\section{Limits and scaling of the Coulomb shadow cone}
\label{app:shadow}

\subsection{Premises and result}

A parallel beam of ions with charge number $Z_1$ and kinetic energy $E$ moves along $+z$ towards an atom of charge number $Z_2$ held fixed at the origin. The motion is classical and non-relativistic, and $E$ is the energy far from the atom. In SI units the unscreened interaction is $V(r)=k/r$, with
\begin{equation}
k=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad D=\frac{k}{E}.
\label{eq:D}
\end{equation}
The length $D$ is the distance of closest approach in a head-on collision. The impact parameter is $b$, and $\rho$ is the distance from the $z$ axis in the plane $z=d$ behind the atom. For small deflections and unscreened interaction, every ion satisfies
\begin{equation}
\rho\ge R_c=2\sqrt{Dd}=2\sqrt{\frac{Z_1Z_2e^2d}{4\pi\varepsilon_0E}} .
\label{eq:Rc}
\end{equation}

To derive this, integrate the transverse force along the undeflected path at speed $v$. The transverse momentum gained is
\begin{equation}
\Delta p=\frac{1}{v}\int_{-\infty}^{\infty}\frac{kb\,dz}{(b^2+z^2)^{3/2}}=\frac{2k}{bv}.
\end{equation}
Division by the momentum $mv$, with $E=mv^2/2$, gives the deflection $\theta=D/b$. If the whole deflection is assigned to the plane of the atom (the thin-lens premise), then
\begin{equation}
\rho(b)=b+\frac{Dd}{b}=2\sqrt{Dd}+\left(\sqrt b-\sqrt{\frac{Dd}{b}}\right)^2 .
\label{eq:lens}
\end{equation}
The square vanishes at $b=\sqrt{Dd}=R_c/2$, which proves Eq.~\eqref{eq:Rc}. The ion that grazes the cone is deflected by $\sqrt{D/d}$, so the small-angle premise at the edge reads $D\ll d$.

\subsection{Dimensional analysis}

The unscreened problem contains $k$, $E$, $d$ and the ion mass $m$. No dimensionless product of these can contain $m$: cancelling the dimension of time requires the powers of $k$ and $E$ to be opposite, and the dimension of mass then leaves no power of $m$. Hence
\begin{equation}
R=d\,F\!\left(\frac{D}{d}\right)
\label{eq:dim}
\end{equation}
at any deflection angle. The thin-lens map says more. Its one constant is the area $Dd$, so its minimum must be a number times $\sqrt{Dd}$. This fixes $F(x)\propto x^{1/2}$, and Eq.~\eqref{eq:lens} supplies the factor 2. The radius therefore scales as $Z_1^{1/2}Z_2^{1/2}E^{-1/2}d^{1/2}$.

A screening length $a$ adds a second dimensionless group. In the thin-lens treatment $D$ and $d$ still enter through their product, and
\begin{equation}
R=a\,g(\lambda),\qquad \lambda=\frac{Dd}{a^2}=\left(\frac{R_c}{2a}\right)^2 .
\label{eq:lambda}
\end{equation}
The two groups $D/d$ and $\lambda$ measure separate departures from Eq.~\eqref{eq:Rc}: the first concerns large angles, the second screening.

\subsection{Small and large $D/d$}

For the unscreened interaction the function $F$ follows in closed form. Let $\varphi$ be the polar angle measured from the $-z$ direction, and $u=1/r$. With angular momentum $mvb$, the orbit equation and its solution for an ion arriving parallel to the axis are
\begin{equation}
u''+u=-\frac{D}{2b^2},\qquad
u=\frac{\sin\varphi}{b}-\frac{D}{2b^2}(1-\cos\varphi).
\end{equation}
Multiplication by $rb$, with $\rho=r\sin\varphi$ and $z=-r\cos\varphi$, gives in the plane $z=d>0$
\begin{equation}
\rho=b+\frac{D}{2b}(r+d),\qquad r=\sqrt{\rho^2+d^2}.
\label{eq:orbit}
\end{equation}
For a chosen point this is a quadratic equation for $b$. It has real roots if $\rho^2\ge2D(r+d)$. Since $\rho^2=(r-d)(r+d)$, the condition becomes $r\ge d+2D$, and the edge lies at
\begin{equation}
R=2\sqrt{D(d+D)} .
\label{eq:parab}
\end{equation}
The shadow boundary is a paraboloid with the atom at its focus. Its two regimes, with their leading corrections, are
\begin{equation}
R\simeq
\begin{cases}
2\sqrt{Dd}\,\left(1+\dfrac{D}{2d}\right), & D\ll d,\\[2ex]
2D\left(1+\dfrac{d}{2D}\right), & D\gg d .
\end{cases}
\end{equation}
They cross at $D=d$, that is at $E_w=k/d$. The local exponents are
\begin{equation}
-\frac{\partial\ln R}{\partial\ln E}=\frac12+\frac{D}{2(d+D)},\qquad
\frac{\partial\ln R}{\partial\ln d}=\frac{d}{2(d+D)} .
\end{equation}
The first rises from $1/2$ to $1$ as $E$ falls, and the second drops from $1/2$ to $0$. At the crossover they are $3/4$ and $1/4$. Their sum is 1, as Eq.~\eqref{eq:dim} demands. The charge product $Z_1Z_2$ carries the same exponent as $1/E$. Large angles widen the shadow, so the bound $\rho\ge2\sqrt{Dd}$ survives for the full Coulomb orbits.

\subsection{Weak and strong screening}

Let the interaction now be $V(r)=(k/r)e^{-r/a}$, and keep the small-angle and thin-lens premises. The impulse integral gives $\theta=(D/a)K_1(b/a)$, where $K_n$ is the modified Bessel function of the second kind. With $s=b/a$,
\begin{equation}
\frac{\rho}{a}=s+\lambda K_1(s),\qquad
\lambda\left[K_0(s_*)+\frac{K_1(s_*)}{s_*}\right]=1,
\label{eq:yuk}
\end{equation}
where the second equation locates the minimum $s_*$, and $g(\lambda)=s_*+\lambda K_1(s_*)$. The product $sK_1(s)$ starts at 1 and has the derivative $-sK_0(s)<0$. The screened map thus lies below the Coulomb map at each $b$, and screening narrows the shadow for every $\lambda$.

\paragraph{Small $\lambda$.} The expansion
\begin{equation}
K_1(s)=\frac1s+\frac s2\left(\ln\frac s2+\gamma-\frac12\right)+\dots ,
\end{equation}
with Euler's constant $\gamma$, adds a small term to the Coulomb map. To first order a minimum value changes by the added term taken at the old minimum, here $s=\sqrt\lambda$. Therefore
\begin{equation}
R\simeq2\sqrt{Dd}\,(1+\delta),\qquad
\delta=\frac\lambda4\left(\ln\frac{\sqrt\lambda}{2}+\gamma-\frac12\right).
\label{eq:weak}
\end{equation}
The logarithm makes $\delta$ negative at small $\lambda$.

\paragraph{Large $\lambda$.} Here $s_*$ is large and $K_1(s)\simeq\sqrt{\pi/2s}\,e^{-s}\,(1+3/8s)$. Define $s_1$ by $\lambda\sqrt{\pi/2s_1}\,e^{-s_1}=1$. Squaring gives $2s_1e^{2s_1}=\pi\lambda^2$, so that $s_1=\tfrac12W(\pi\lambda^2)$ with the Lambert function $W$. The true minimum differs from $s_1$ by a term of order $1/s_1$, which changes the minimum value at order $1/s_1^2$. Hence
\begin{equation}
R=a\left[s_1+1+\frac{3}{8s_1}+O(s_1^{-2})\right].
\label{eq:strong}
\end{equation}
The leading growth is $R\sim a\ln\lambda$: the square root has given way to a logarithm. The edge deflection is $(a/d)\lambda K_1(s_*)$, which tends to $a/d$, so small angles in this regime require $a\ll d$.

The crossover is set at $\lambda=1$, where the Coulomb edge ion has $b=a$. This corresponds to
\begin{equation}
E_s=\frac{kd}{a^2},\qquad d_s=\frac{a^2}{D},\qquad (Z_1Z_2)_s=\frac{4\pi\varepsilon_0Ea^2}{e^2d},
\end{equation}
each with the other parameters and $a$ held fixed. Because $g$ is stationary in $s$ at the minimum, the local exponent follows from the explicit $\lambda$ alone:
\begin{equation}
p=\frac{\partial\ln R}{\partial\ln d}=-\frac{\partial\ln R}{\partial\ln E}
=\frac{\lambda K_1(s_*)}{s_*+\lambda K_1(s_*)} .
\label{eq:p}
\end{equation}
It tends to $1/2$ for $\lambda\to0$ and falls as $1/\ln\lambda$ for $\lambda\to\infty$.

The crossover from the Coulomb square root to the logarithm is shown by plotting the minimum $g(\lambda)=R/a$ of Eq.~\eqref{eq:yuk} with the Coulomb radius $2\sqrt\lambda$ and the first two terms of Eq.~\eqref{eq:strong}, $s_1+1$; in these scaled variables no other parameter has to be fixed. The screened radius lies below the Coulomb line throughout, approaches it at small $\lambda$, and bends away through the region around $\lambda=1$ to follow the strong-screening form at large $\lambda$.

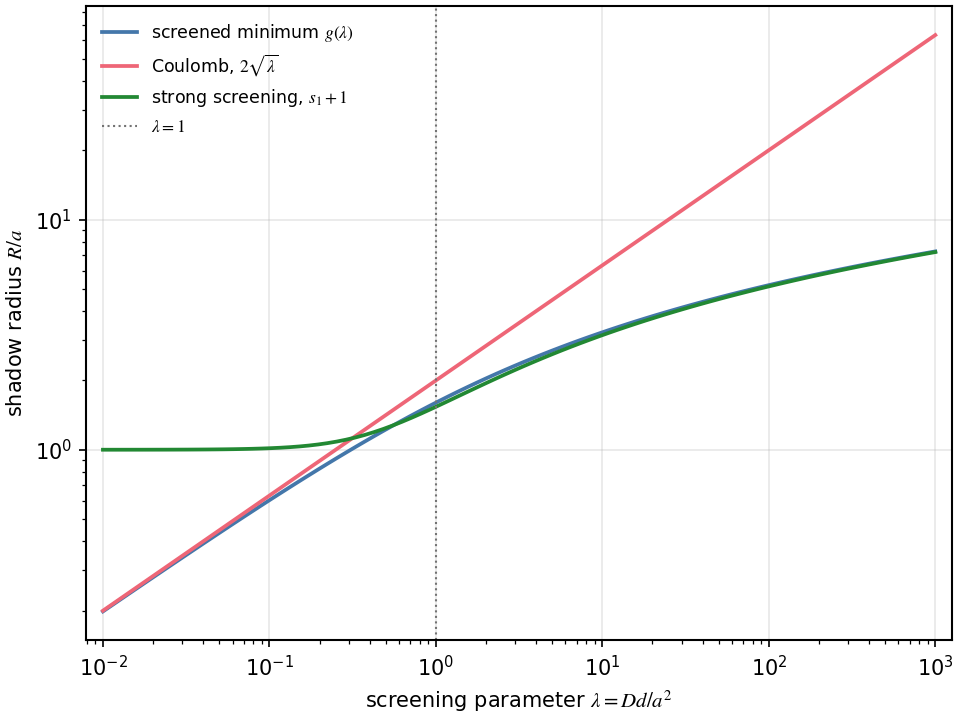

\subsection{Near and distant source}

A parallel beam is the limit of a point source on the axis at a distance $L\to\infty$ in front of the atom. For finite $L$ an unscreened ion reaches the plane of the atom with slope $b/L$, and
\begin{equation}
\rho=b\left(1+\frac dL\right)+\frac{Dd}{b},\qquad
R=2\sqrt{Dd\left(1+\frac dL\right)} .
\label{eq:source}
\end{equation}
For $L\gg d$ the radius is $R_c(1+d/2L)$. For $D\ll L\ll d$ it is $2d\sqrt{D/L}\,(1+L/2d)$, a shadow that widens in proportion to $d$. The crossover lies at $L=d$, where the radius exceeds $R_c$ by the factor $\sqrt2$.

\subsection{Protons of 100 keV along a model $\langle100\rangle$ row}

The model row represents protons on Si $\langle100\rangle$ by $Z_1=$ 1, $Z_2=$ 14, an assumed atomic spacing $d=$ 0.54 nm and an assumed screening length $a=$ 0.02 nm. The numbers below belong to this model. The plane $z=d$ contains the next atom of the row.

The collision length is $D=$ 0.202 pm, and Eq.~\eqref{eq:Rc} gives $R_c=$ 20.9 pm. The edge ion enters at $b=$ 10.4 pm and is deflected by 19.3 mrad. The large-angle correction $D/2d$ is 0.0187\%. The screening parameter is $\lambda=$ 0.272, and the first-order correction of Eq.~\eqref{eq:weak} is $\delta=$ −8.62\%. Screening is thus the larger of the two corrections. The numerical minimum of Eq.~\eqref{eq:yuk} gives $R=$ 19.0 pm, against 19.1 pm from Eq.~\eqref{eq:weak}.

The crossover energies are $E_w=$ 37.3 eV and $E_s=$ 27.2 keV. Since $a<d$, a falling energy meets the screening crossover first, and $E_w$ marks a crossover of the unscreened model. At 100 keV the square-root law in $d$ is bounded by $D=$ 0.202 pm below and by $d_s=$ 1.98 nm above. The ratio of these bounds is $(a/D)^2$, with $a/D=$ 99.2; a wide Coulomb window in $d$ therefore requires $D\ll a$. In the charge product the screening crossover lies at $Z_1Z_2=$ 51.4. By Eq.~\eqref{eq:weak}, $|\delta|$ falls to 1\% at $E=$ 1860 keV.

\begin{table}[h]
\caption{Energy scaling in the model row: Coulomb radius from Eq.~\eqref{eq:Rc}, screened radius from the minimum of Eq.~\eqref{eq:yuk}, and exponent $p$ from Eq.~\eqref{eq:p}.}
\begin{tabular}{ccccc}
\hline
$E$ (keV) & $\lambda$ & $R_c$ (pm) & $R$ (pm) & $p$\\
\hline
1 & 27.2 & 209 & 81.2 & 0.208\\
10 & 2.72 & 66.0 & 45.1 & 0.312\\
100 & 0.272 & 20.9 & 19.0 & 0.433\\
1000 & 0.0272 & 6.60 & 6.49 & 0.487\\
\hline
\end{tabular}
\end{table}

At 1 keV the strong-screening form, Eq.~\eqref{eq:strong} without its remainder, gives 82.2 pm, beside the tabulated minimum of 81.2 pm. Along the table the exponent moves from the logarithmic regime towards $1/2$ as the energy rises. For a source on the preceding site of the row, $L=d$, the unscreened radius at 100 keV is 29.5 pm.